# Trap-filled voltage limit of an iron-doped InP blocking layer

An iron-doped layer between two n-type layers blocks electrons by capturing them: the captured charge screens the cathode from the applied voltage. The largest voltage that the traps can screen is the trap-filled limit

$$V_\mathrm{TFL}=\frac{qN_eL^2}{2\varepsilon},\tag{1}$$

where $q>0$ is the elementary charge, $L$ the thickness, $\varepsilon$ the static permittivity and $N_e$ the density of deep acceptors that are **empty before the voltage is applied**. Route 1 obtains (1) from the charge induced on the cathode, without a transport law. Route 2 solves the steady transport problem and finds (1) as the voltage at which the current rises steeply, without assuming a charge profile.

## Model and conventions

The layer occupies $0<x<L$ and is laterally uniform. The two identical n-type layers act as equipotential electrodes: the cathode at $x=0$ is at potential zero and the anode at $x=L$ is at $V>0$. With $\phi$ the electrostatic potential, we write $F=d\phi/dx=-E_x$, so a positive $F$ drives electrons towards the anode. $J$ is the magnitude of the current density.

The layer contains a uniform density $N_t$ of electrically active iron centres. Each is modelled as a single-level acceptor, neutral when empty and of charge $-q$ when filled. Residual donors of uniform density $N_D<N_t$ are fully ionised, and holes are left out.

At zero bias the layer is taken to be neutral throughout, with free-electron density $n_0$. The donors have then supplied $N_D-n_0$ electrons to the iron, which leaves

$$N_e=N_t-N_D+n_0\tag{2}$$

centres empty. When half the centres are filled and $n_0\ll N_D$, this gives $N_e=N_D=N_t/2$. The charge of the initially filled half cancels that of the donors and contributes no space charge.

Under bias, let $n(x)$ be the free-electron density and $\Delta(x)$ the excess of electrons, free plus trapped, over the neutral state. The space-charge density is $\rho=-q\Delta$. The cathode is taken to be an ideal injecting contact: it releases electrons until the field at its surface vanishes, so $F(0)=0$ in the steady state.

## Route 1: induced charge and reciprocity

Green's reciprocity theorem applies to two electrostatic states of the same conductors in the same linear dielectric. It states that the charges of the first state, weighted by the potentials of the second, sum to the same value as the charges of the second weighted by the potentials of the first.

**The two states.** The first is the biased layer, with space charge $-q\Delta(x)$ and a charge $\sigma_0$ per unit area on the cathode. The second is an auxiliary state without space charge, with the cathode at potential $U$ and the anode at zero. Its potential is $U(1-x/L)$, and its electrode charges per unit area are $+\varepsilon U/L$ on the cathode and $-\varepsilon U/L$ on the anode. Reciprocity gives

$$\sigma_0U-qU\int_0^L\Delta(x)\left(1-\frac xL\right)dx=-\frac{\varepsilon U}{L}\,V,$$

and therefore

$$\sigma_0=-\frac{\varepsilon V}{L}+q\int_0^L\Delta(x)\left(1-\frac xL\right)dx.\tag{3}$$

The first term is the charge of the empty capacitor. The second shows that an electron at $x$ induces a charge $q(1-x/L)$ on the cathode.

**Screening.** Since $\sigma_0=-\varepsilon F(0)$, the injecting cathode has $\sigma_0=0$. Equation (3) then gives the voltage screened by any profile of excess electrons:

$$V=\frac q\varepsilon\int_0^L(L-x)\,\Delta(x)\,dx.\tag{4}$$

**The largest trapped contribution.** Split $\Delta=\Delta_t+(n-n_0)$ into trapped and free parts. Each empty centre can take one electron, so $\Delta_t\le N_e$ at every point. The weight $L-x$ is positive inside the layer, so the trapped contribution to (4) is largest for uniform filling, $\Delta_t=N_e$:

$$V_\mathrm{TFL}=\frac{qN_e}{\varepsilon}\int_0^L(L-x)\,dx=\frac{qN_eL^2}{2\varepsilon}.$$

This is (1). The factor $1/2$ arises because the centroid of the trapped charge lies at $L/2$. In this state the anode carries the whole countercharge $qN_eL$ per unit area, so the field there is $qN_eL/\varepsilon=2V_\mathrm{TFL}/L$.

**Above the limit.** For $V>V_\mathrm{TFL}$, free electrons must supply at least $V-V_\mathrm{TFL}$ in (4). Because $(L-x)(n-n_0)\le Ln$, their density averaged over the thickness obeys

$$\bar n\ \ge\ \frac{\varepsilon\,(V-V_\mathrm{TFL})}{qL^2}=\frac{N_e}{2}\left(\frac{V}{V_\mathrm{TFL}}-1\right).\tag{5}$$

This bound does not contain the depth of the trap level. However strongly the centres bind electrons, voltage beyond the limit puts mobile charge into the layer.

## Route 2: steady drift current with trap kinetics

**Occupancy.** Let $f$ be the filled fraction of the centres, $k_c$ the capture coefficient and $k_e$ the emission rate, both independent of field. The steady-state balance $k_cn(1-f)=k_ef$ gives

$$f=\frac{n}{n+n_1},\qquad n_1=\frac{k_e}{k_c}.$$

At zero bias, $n_0$ is the positive root of $N_D=n_0+N_tn_0/(n_0+n_1)$, and $N_e=N_tn_1/(n_0+n_1)$. Half filling corresponds to $n_0=n_1$. Under bias,

$$\Delta=n-n_0+N_t\left(\frac{n}{n+n_1}-\frac{n_0}{n_0+n_1}\right)=(n-n_0)\left(1+\frac{N_e}{n+n_1}\right).\tag{6}$$

**Transport.** Electrons move by drift with constant mobility $\mu$, and diffusion is omitted. Current continuity and Poisson's equation read

$$J=q\mu nF=\text{const},\qquad \varepsilon\frac{dF}{dx}=q\Delta.\tag{7}$$

With $F(0)=0$ and $J>0$, the density $n$ diverges at the cathode. Since $\Delta>0$ for $n>n_0$, the field rises with $x$, and $n$ falls monotonically to an anode value $n_L>n_0$. The anode field is $F_L=J/(q\mu n_L)$.

**Parametric solution.** The monotonic variable $u=F/F_L=n_L/n$ runs from 0 at the cathode to 1 at the anode. Define

$$a=\frac{n_L}{N_e},\qquad b=\frac{n_0}{n_L},\qquad c=\frac{n_1}{n_L}.$$

Substituting $n=n_L/u$ in (6) gives

$$w(u)\equiv\frac{N_e}{\Delta}=\frac{u\,(1+cu)}{(1-bu)\,[u+a(1+cu)]}.\tag{8}$$

Poisson's equation becomes $dx=(\varepsilon F_L/qN_e)\,w\,du$. Integrating $dx$ and $F\,dx$ across the layer yields

$$L=\frac{\varepsilon F_L}{qN_e}I_0,\qquad V=\frac{\varepsilon F_L^2}{qN_e}I_1,\qquad I_k=\int_0^1u^k\,w(u)\,du.$$

Eliminating $F_L$ gives the current–voltage curve with $n_L$ as its parameter:

$$V=\frac{qN_eL^2}{\varepsilon}\,\frac{I_1}{I_0^2},\qquad J=\frac{q^2\mu N_eL}{\varepsilon}\,\frac{n_L}{I_0}.\tag{9}$$

**Low bias.** As $n_L\to n_0$, that is $b\to1$, both integrals diverge logarithmically at $u=1$ while their difference stays finite. Hence $V\to0$ and $V/(F_LL)=I_1/I_0\to1$. The current approaches the ohmic value $J_\Omega=q\mu n_0V/L$, set by the small density $n_0$ that the traps leave free.

**The trap-filled limit.** Suppose the trap is deep enough to allow a window

$$n_0,\ n_1\ \ll\ n_L\ \ll\ N_e.$$

In the corresponding limit $a,b,c\to0$, equation (8) gives $w\to1$ for every $u>0$. Since $0\le w\le(1+c)/(1-b)$, the dominated convergence theorem gives $I_0\to1$ and $I_1\to1/2$. Equation (9) becomes

$$V\to\frac{qN_eL^2}{2\varepsilon},\qquad J\to\frac{q^2\mu N_eL}{\varepsilon}\,n_L.$$

The voltage is again (1), and it no longer depends on $n_L$. The current is proportional to $n_L$, so it sweeps through the whole window at this one voltage. Uniform filling, $\Delta=N_e$, has emerged here as a result.

**Above the limit.** For $b,c\to0$ at finite $a$, we have $w=u/(u+a)$ and

$$I_0=1-a\ln\left(1+\frac1a\right),\qquad I_1=\frac12-aI_0.$$

For large $a$ these tend to $1/(2a)$ and $1/(3a)$. By (9), $JL^3/(\varepsilon\mu V^2)=aI_0^3/I_1^2\to9/8$, so

$$J\to\frac{9\,\varepsilon\mu V^2}{8L^3}.$$

This is the Mott–Gurney law of a trap-free layer. All trap parameters have dropped out, so trap-controlled blocking is lost.

## A half-compensated InP layer

Take $L$ = 2 µm, $N_t$ = 1.0 × 10¹⁶ cm⁻³ and $N_D$ = 5.0 × 10¹⁵ cm⁻³. The static dielectric constant of InP at 300 K is 12.34 (compiled value, Rakita 2019). For Route 2 we assume the model parameters $n_1$ = 1.0 × 10⁷ cm⁻³ and $\mu$ = 2000 cm²/(V s), so the curve below is the model's.

Equation (2) gives $N_e$ = 5.0 × 10¹⁵ cm⁻³, and (1) gives $V_\mathrm{TFL}$ = **14.7 V**, with an anode field of 147 kV/cm. At 1 % above this voltage, (5) requires $\bar n$ to be at least 2.5 × 10¹³ cm⁻³, which is 2.5 × 10⁶ times $n_0$.

Numerical integration of (8) and (9) gives:

| $n_L$ (cm⁻³) | $V$ (V) | $V/V_\mathrm{TFL}$ | $J$ (A/cm²) | $J/J_\Omega$ |
|---|---|---|---|---|
| 1.1 × 10⁷ | 4.98 | 0.340 | 1.21 × 10⁻⁴ | 1.52 |
| 1.0 × 10⁸ | 13.69 | 0.933 | 0.00424 | 19.4 |
| 1.0 × 10⁹ | 14.57 | 0.993 | 0.0465 | 199 |
| 1.0 × 10¹¹ | 14.67 | 1.000 | 4.70 | 2.00 × 10⁴ |
| 1.0 × 10¹³ | 14.98 | 1.021 | 476 | 1.98 × 10⁶ |
| 1.0 × 10¹⁴ | 16.64 | 1.135 | 5100 | 1.91 × 10⁷ |

The third and fifth rows bracket $V_\mathrm{TFL}$. Between them the voltage rises by 2.8 % while the current grows by a factor of 1.0 × 10⁴.

The anode density $n_L$ is varied continuously in the figure, which shows the voltage (9) and its limit $b,c\to0$ for $L$ = 2 µm, $N_e$ = 5.0 × 10¹⁵ cm⁻³ and $n_1$ = 1.0 × 10⁷ cm⁻³. The full result rises as the traps fill and then stays at $V_\mathrm{TFL}$ = 14.7 V across the window $n_0,n_1\ll n_L\ll N_e$, where the current grows in proportion to $n_L$. As $n_L$ approaches $N_e$, free electrons add to the space charge and the voltage rises again.

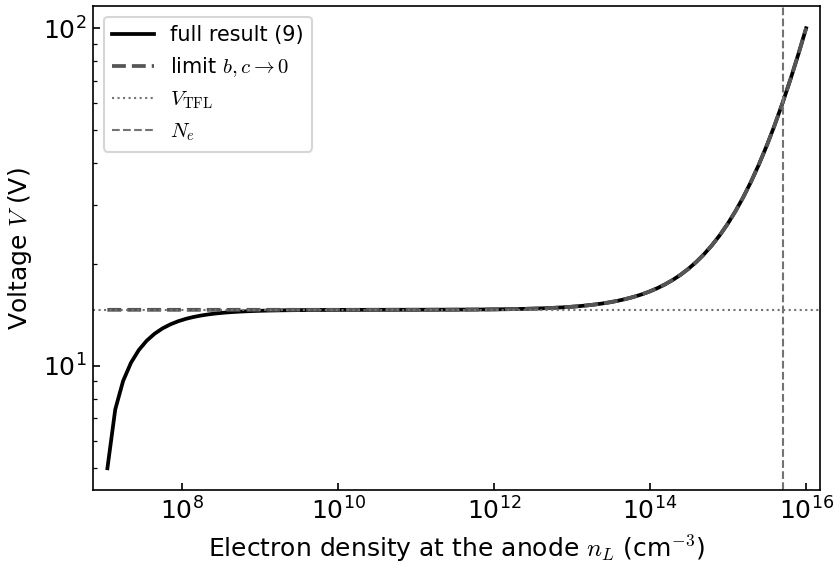

For $n_0\ll N_t-N_D$, equations (1) and (2) give $V_\mathrm{TFL}\propto(N_t-N_D)L^2$. Inserting the total iron density in place of $N_e$ would give 29.3 V for this layer, twice the limit. At fixed donor density, $\partial\ln V_\mathrm{TFL}/\partial\ln N_t=N_t/(N_t-N_D)$. At half compensation, a fractional change in active iron therefore produces twice that fractional change in the limit.

## What each route assumes

**Both routes** assume:

- a planar layer in the steady state, with uniform $N_t$, $N_D$ and $\varepsilon$, neutral throughout at zero bias;
- identical equipotential contacts, with the whole applied voltage across the layer and zero field at the cathode;
- fully ionised donors, and acceptors that hold at most one electron each;
- no hole injection and no field ionisation, whether by field-assisted emptying of the centres or by impact ionisation.

**Route 1** adds no premise about transport or capture kinetics. It uses linear electrostatics and the inequality $\Delta_t\le N_e$, and it defines $V_\mathrm{TFL}$ as the largest voltage that trapped charge can screen. Identifying this with the applied voltage of an actual state takes the premise that all centres are filled and that the free charge is left out of (4). The bound (5) holds without that premise.

**Route 2** assumes drift without diffusion, a constant mobility, and a local balance of capture and emission with field-independent coefficients. It defines $V_\mathrm{TFL}$ as the voltage at which the current–voltage curve becomes vertical in the limit $n_0,n_1\ll n_L\ll N_e$. The mobility cancels from the voltage in (9), and $n_1$ drops out in that limit.

The two inequalities of this window supply the two parts of the premise in Route 1: $n_L\gg n_0,n_1$ fills the centres throughout the layer, and $n_L\ll N_e$ makes the trapped charge dominate the space charge. The two definitions therefore give the same voltage.